\section*{Umbrella sampling of an ion hop: why does my barrier-top window have two humps?}

I am computing the free-energy profile of a Cu$^+$ ion that hops between two neighbouring interstitial sites in a classical model of a memory oxide. My collective variable $s$ is the position of the ion along the line through the two sites, with the barrier top at $s=0$. Each run adds a harmonic bias $V(s)=\tfrac12 k(s-s_0)^2$, and from the histogram $p_b(s)$ of that run I form
\begin{equation*}
F(s)=-k_BT\ln p_b(s)-V(s)+C .
\end{equation*}
Three things are unclear to me. Why does this remove the bias, and what is $C$? What do the mean and the width of a window say about $F$? And why does the window centred on the barrier top show two humps with a soft spring but one with a stiff spring: which value of $k$ separates the two cases?

\section*{Answer}

Where $F$ may be replaced by its second-order expansion about $s_0$, the window is a Gaussian with
\begin{equation}
\mu=s_0-\frac{F'(s_0)}{k+F''(s_0)},\qquad
\sigma^2=\frac{k_BT}{k+F''(s_0)},
\label{result}
\end{equation}
provided that $k+F''(s_0)>0$. On a barrier top $F''$ is negative, so the spring has to be stiffer than $-F''$. A softer spring leaves a minimum of $p_b$ at the top and a hump on each side. The derivation follows.

\subsection*{1. Premises and conventions}

Let $\mathbf r$ be the positions of all atoms, $U(\mathbf r)$ their potential energy, $\xi(\mathbf r)$ the function whose value is $s$, and $\beta=1/(k_BT)$. The letter $k$ without a subscript is the spring constant. Primes denote derivatives with respect to $s$.

\begin{itemize}
\item The biased and the unbiased system are both classical and canonical at the same $T$, without constraints. The kinetic energy depends on the Cartesian momenta alone, so the momentum integrals give the same factor in every numerator and denominator below and cancel.
\item The bias depends on the positions through $\xi$ alone. The partition integrals $Z=\int e^{-\beta U}d\mathbf r$ and $Z_b=\int e^{-\beta(U+V(\xi))}d\mathbf r$ are finite.
\item $F$ is twice continuously differentiable. The sum $W(s)=F(s)+V(s)$ tends to $+\infty$ at both ends of the $s$ axis, fast enough for the averages used below to exist.
\end{itemize}

The free-energy profile is defined by the unbiased density $p(s)$ of the collective variable,
\begin{equation}
F(s)=-k_BT\ln[\ell\,p(s)],\qquad
p(s)=\frac1Z\int\delta(\xi(\mathbf r)-s)\,e^{-\beta U(\mathbf r)}\,d\mathbf r .
\label{defF}
\end{equation}
The fixed length $\ell$ makes the argument of the logarithm a pure number. Changing $\ell$ shifts $F$ by a constant.

\subsection*{2. Removing the bias}

The density in the biased run is
\begin{equation}
p_b(s)=\frac1{Z_b}\int\delta(\xi(\mathbf r)-s)\,e^{-\beta U(\mathbf r)}e^{-\beta V(\xi(\mathbf r))}\,d\mathbf r .
\end{equation}
The delta function sets $\xi(\mathbf r)=s$, so the bias factor equals $e^{-\beta V(s)}$ throughout the integral and can be taken outside. What remains is $Z\,p(s)$:
\begin{equation}
p_b(s)=\frac{Z}{Z_b}\,e^{-\beta V(s)}\,p(s).
\label{pb}
\end{equation}
Multiply by $\ell$, take the logarithm, multiply by $-k_BT$ and use \eqref{defF}:
\begin{equation}
-k_BT\ln[\ell\,p_b(s)]=F(s)+V(s)+k_BT\ln\frac{Z_b}{Z}.
\end{equation}
Solving for $F$ gives
\begin{equation}
F(s)=-k_BT\ln[\ell\,p_b(s)]-V(s)+C,\qquad
C=-k_BT\ln\frac{Z_b}{Z}.
\label{unbias}
\end{equation}
This is your formula with the units of the density made explicit. Dividing the definition of $Z_b$ by $Z$ shows that
\begin{equation}
\frac{Z_b}{Z}=\left\langle e^{-\beta V}\right\rangle_0 ,
\end{equation}
where the subscript 0 marks an unbiased average. Thus $C$ is the free energy needed to switch on the bias. It does not depend on $s$, so it cancels from differences of $F$ within one window. It does depend on $k$ and $s_0$, so profiles from different windows have to be shifted relative to one another before they are joined.

No expansion of $F$ has been used so far. Equation \eqref{pb} can also be written as
\begin{equation}
p_b(s)\propto e^{-\beta W(s)},\qquad W(s)=F(s)+\tfrac12k(s-s_0)^2 .
\label{W}
\end{equation}
The peaks of the histogram are therefore the minima of $W$, not those of $F$.

\subsection*{3. The Gaussian window}

Now add the quadratic premise: in the weight \eqref{W}, $F$ is replaced by its second-order Taylor polynomial about $s_0$. Write $x=s-s_0$, $g=F'(s_0)$, $c=F''(s_0)$ and $K=k+c$. Then
\begin{equation}
W=F(s_0)+gx+\tfrac12cx^2+\tfrac12kx^2
=F(s_0)+gx+\tfrac12Kx^2 .
\end{equation}
For $K\neq0$, completing the square gives
\begin{equation}
W=F(s_0)-\frac{g^2}{2K}+\frac K2\left(x+\frac gK\right)^2 .
\label{square}
\end{equation}
If $K>0$, the weight $e^{-\beta W}$ has a finite integral, and the Gaussian integral normalises it:
\begin{equation}
p_b(s)=\sqrt{\frac{K}{2\pi k_BT}}\;
\exp\left[-\frac{K}{2k_BT}\left(s-s_0+\frac gK\right)^2\right].
\label{gauss}
\end{equation}
The centre of this Gaussian is $s_0-g/K$. Comparing the exponent with $-(s-\mu)^2/(2\sigma^2)$ gives $\sigma^2=k_BT/K$. These are the two statements in \eqref{result}.

If $K<0$, the quadratic weight grows without bound on both sides. If $K=0$, it is constant for $g=0$ and a pure exponential for $g\neq0$. In none of these cases can it be normalised, so within the quadratic premise the condition $k>-F''(s_0)$ is both necessary and sufficient for a window.

Inserting \eqref{gauss} into \eqref{unbias} checks the unbiasing. The term $\tfrac12Kx^2$ from the logarithm loses $\tfrac12kx^2$ to the bias, which leaves
\begin{equation}
F(s)=gx+\tfrac12cx^2+\frac{g^2}{2K}
+\frac{k_BT}{2}\ln\frac{2\pi k_BT}{K\ell^2}+C .
\end{equation}
The original slope and curvature are back. Setting $x=0$ fixes the constant:
\begin{equation}
C=F(s_0)-\frac{g^2}{2K}-\frac{k_BT}{2}\ln\frac{2\pi k_BT}{K\ell^2}.
\end{equation}

\subsection*{4. Reading slope and curvature from a window}

The two moments in \eqref{result} can be inverted. The variance gives $K=k_BT/\sigma^2$, hence
\begin{equation}
F''(s_0)=\frac{k_BT}{\sigma^2}-k .
\label{curv}
\end{equation}
The slope of the quadratic profile at the window mean is $F'(\mu)=g+c(\mu-s_0)$. Since $g=-K(\mu-s_0)$ and $K-c=k$,
\begin{equation}
F'(\mu)=k(s_0-\mu).
\label{slope}
\end{equation}
At the mean, the spring force balances the mean force $-F'$.

A related statement holds without the quadratic premise. Because $e^{-\beta W}$ vanishes at both ends,
\begin{equation}
0=\int\frac{d}{ds}e^{-\beta W}\,ds
=-\beta\int\left[F'(s)+k(s-s_0)\right]e^{-\beta W}\,ds .
\end{equation}
Dividing by $-\beta\int e^{-\beta W}ds$ gives
\begin{equation}
\langle F'(s)\rangle_b=k\left(s_0-\langle s\rangle_b\right).
\label{meanforce}
\end{equation}
The displacement of the mean thus measures the slope averaged over the window. For a quadratic profile $F'$ is linear in $s$, so this average equals the slope at the mean and \eqref{slope} is recovered.

Suppose next that the run supplies $N$ statistically independent samples from the Gaussian \eqref{gauss}, with sample mean $\hat\mu$. Variances of independent terms add, so $\hat\mu$ has variance $\sigma^2/N$. Assign the estimate $k(s_0-\hat\mu)$ to the point $\hat\mu$. Its error is
\begin{equation}
k(s_0-\hat\mu)-F'(\hat\mu)
=-k(\hat\mu-\mu)-c(\hat\mu-\mu)=-K(\hat\mu-\mu),
\end{equation}
where $F'(\hat\mu)=F'(\mu)+c(\hat\mu-\mu)$ and \eqref{slope} were used. Its standard deviation is
\begin{equation}
\Delta_{F'}=\frac{K\sigma}{\sqrt N}=\sqrt{\frac{K\,k_BT}{N}} .
\label{errslope}
\end{equation}

For the curvature, let $\hat v$ be the sample variance with denominator $N-1$. For Gaussian samples $(N-1)\hat v/\sigma^2$ follows a chi-squared distribution with $N-1$ degrees of freedom, whose variance is $2(N-1)$. Hence $\hat v$ has standard deviation $\sigma^2\sqrt{2/(N-1)}$. To first order in $\hat v-\sigma^2$, equation \eqref{curv} changes by $-k_BT(\hat v-\sigma^2)/\sigma^4=-K(\hat v-\sigma^2)/\sigma^2$, so
\begin{equation}
\Delta_{F''}=K\sqrt{\frac{2}{N-1}} .
\label{errcurv}
\end{equation}
At fixed $N$ a stiffer spring narrows the window and raises both errors.

\subsection*{5. One hump or two on the barrier top}

Return to the full profile and centre the window on the top, $s_0=s_t$, where $F'(s_t)=0$ and $F''(s_t)=-\kappa$ with $\kappa>0$. Then
\begin{equation}
W'(s_t)=0,\qquad W''(s_t)=k-\kappa .
\end{equation}

\begin{itemize}
\item For $k>\kappa$, $W$ has a local minimum at $s_t$ and the histogram has a peak there.
\item For $k<\kappa$, $W$ has a local maximum at $s_t$. The density is larger immediately to the left and to the right of the top than at the top itself, and it tends to zero at both ends. Being continuous, it has a maximum on each side. These are your two humps.
\item For $k=\kappa$, the second derivative vanishes and higher derivatives of $F$ decide.
\end{itemize}

The first case secures a peak at the top but does not by itself exclude further peaks elsewhere. A sufficient condition for a single peak is $k+F''(s)>0$ for every $s$. Then $W$ is strictly convex, and since it tends to $+\infty$ at both ends it has one minimum.

The quadratic premise also tells where a window near the top ends up. With $F'(s_0)=-\kappa(s_0-s_t)$ and $F''=-\kappa$, equation \eqref{result} becomes
\begin{equation}
\mu-s_t=(s_0-s_t)\left(1+\frac{\kappa}{k-\kappa}\right)
=\frac{k}{k-\kappa}\,(s_0-s_t).
\end{equation}
The factor is larger than one for $k>\kappa$, so window means lie further from the top than the spring centres, and they spread apart as $k$ approaches $\kappa$ from above.

\subsection*{6. Numbers for a model Cu$^+$ hop}

Take the double-well profile
\begin{equation}
F(s)=F_0+B\left(1-\frac{s^2}{d^2}\right)^2,
\end{equation}
with the two sites at $s=\pm d$ and the barrier top at $s=0$. The barrier $B=$ 0.5~eV and the half-distance $d=$ 1.5~\AA\ are assumed model parameters, so the results belong to this model and not to a particular oxide. The temperature is 300~K. Differentiation gives
\begin{equation}
F'(s)=-\frac{4Bs}{d^2}\left(1-\frac{s^2}{d^2}\right),\qquad
F''(s)=-\frac{4B}{d^2}+\frac{12Bs^2}{d^4}.
\end{equation}
The curvature is most negative at the top, so the threshold is
\begin{equation}
\kappa=\frac{4B}{d^2},
\end{equation}
which equals 0.889~eV/\AA$^2$. For $k>\kappa$ the sum $k+F''(s)$ is positive everywhere, and the window has a single peak.

The density $p_b(s)$ of a window centred on the barrier top, $s_0=0$, is plotted for three spring constants, with the full quartic profile and the values of $B$, $d$ and $T$ given above. At $k=$ 0.5~eV/Å$^2$, below the threshold, there are two humps with a minimum at the top between them. At $k=\kappa$ they have merged into one broad, flat-topped peak, and at $k=$ 1.5~eV/Å$^2$ the single peak is narrower and higher.

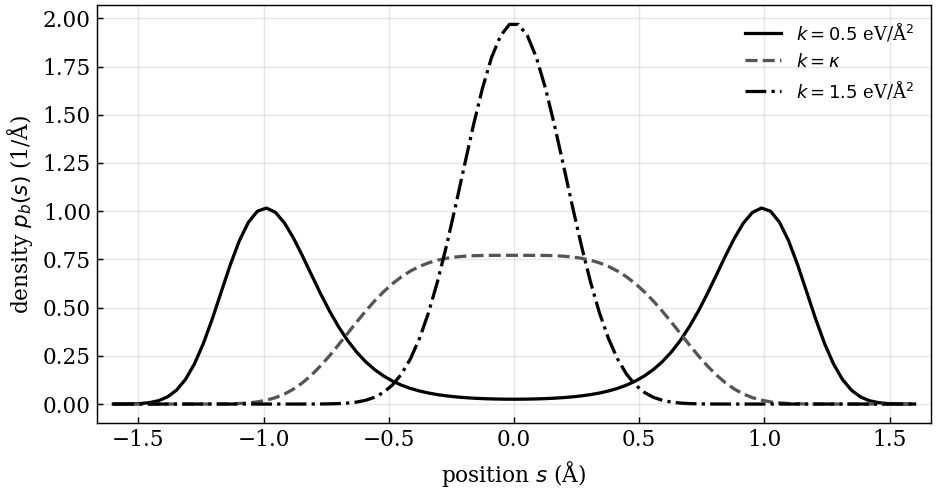

\textbf{Soft spring on the top.} Let $k=$ 0.5~eV/\AA$^2$, which is below the threshold. With $s_0=0$,
\begin{equation}
W(s)=F_0+B-\frac{\kappa-k}{2}s^2+\frac{B}{d^4}s^4 .
\end{equation}
Setting $W'(s)=0$ with $s\neq0$ gives the peak positions, and inserting them gives the height $D$ of $W$ at the top above its two minima:
\begin{equation}
s_\pm=\pm d\sqrt{1-\frac{k}{\kappa}},\qquad
D=W(0)-W(s_\pm)=\frac{(\kappa-k)^2d^4}{16B}.
\end{equation}
The humps sit at $\pm$0.992~\AA, and $D$ is 95.7~meV. The density at each hump exceeds the density at the barrier top by the factor $e^{\beta D}$, here 40.5.

\textbf{Stiff spring on the top.} Let $k=$ 4~eV/\AA$^2$, which is above the threshold. The window is centred at $s=0$, and \eqref{result} gives $\sigma=$ 0.09116~\AA. Numerical integration over the full quartic weight gives 0.09101~\AA.

\textbf{Stiff spring beside the top.} Keep this $k$ and move the spring centre to $s_0=$ 0.3~\AA. The Gaussian formula puts the mean at 0.3796~\AA, and integration over the full weight puts it at 0.3777~\AA. The window has slid away from the top, down the slope. By \eqref{slope} the Gaussian mean corresponds to a slope of magnitude 0.318~eV/\AA. With $N=$ 400 independent samples, \eqref{errslope} gives this slope a standard error of 0.0144~eV/\AA, and \eqref{errcurv} gives the curvature a standard error of 0.228~eV/\AA$^2$.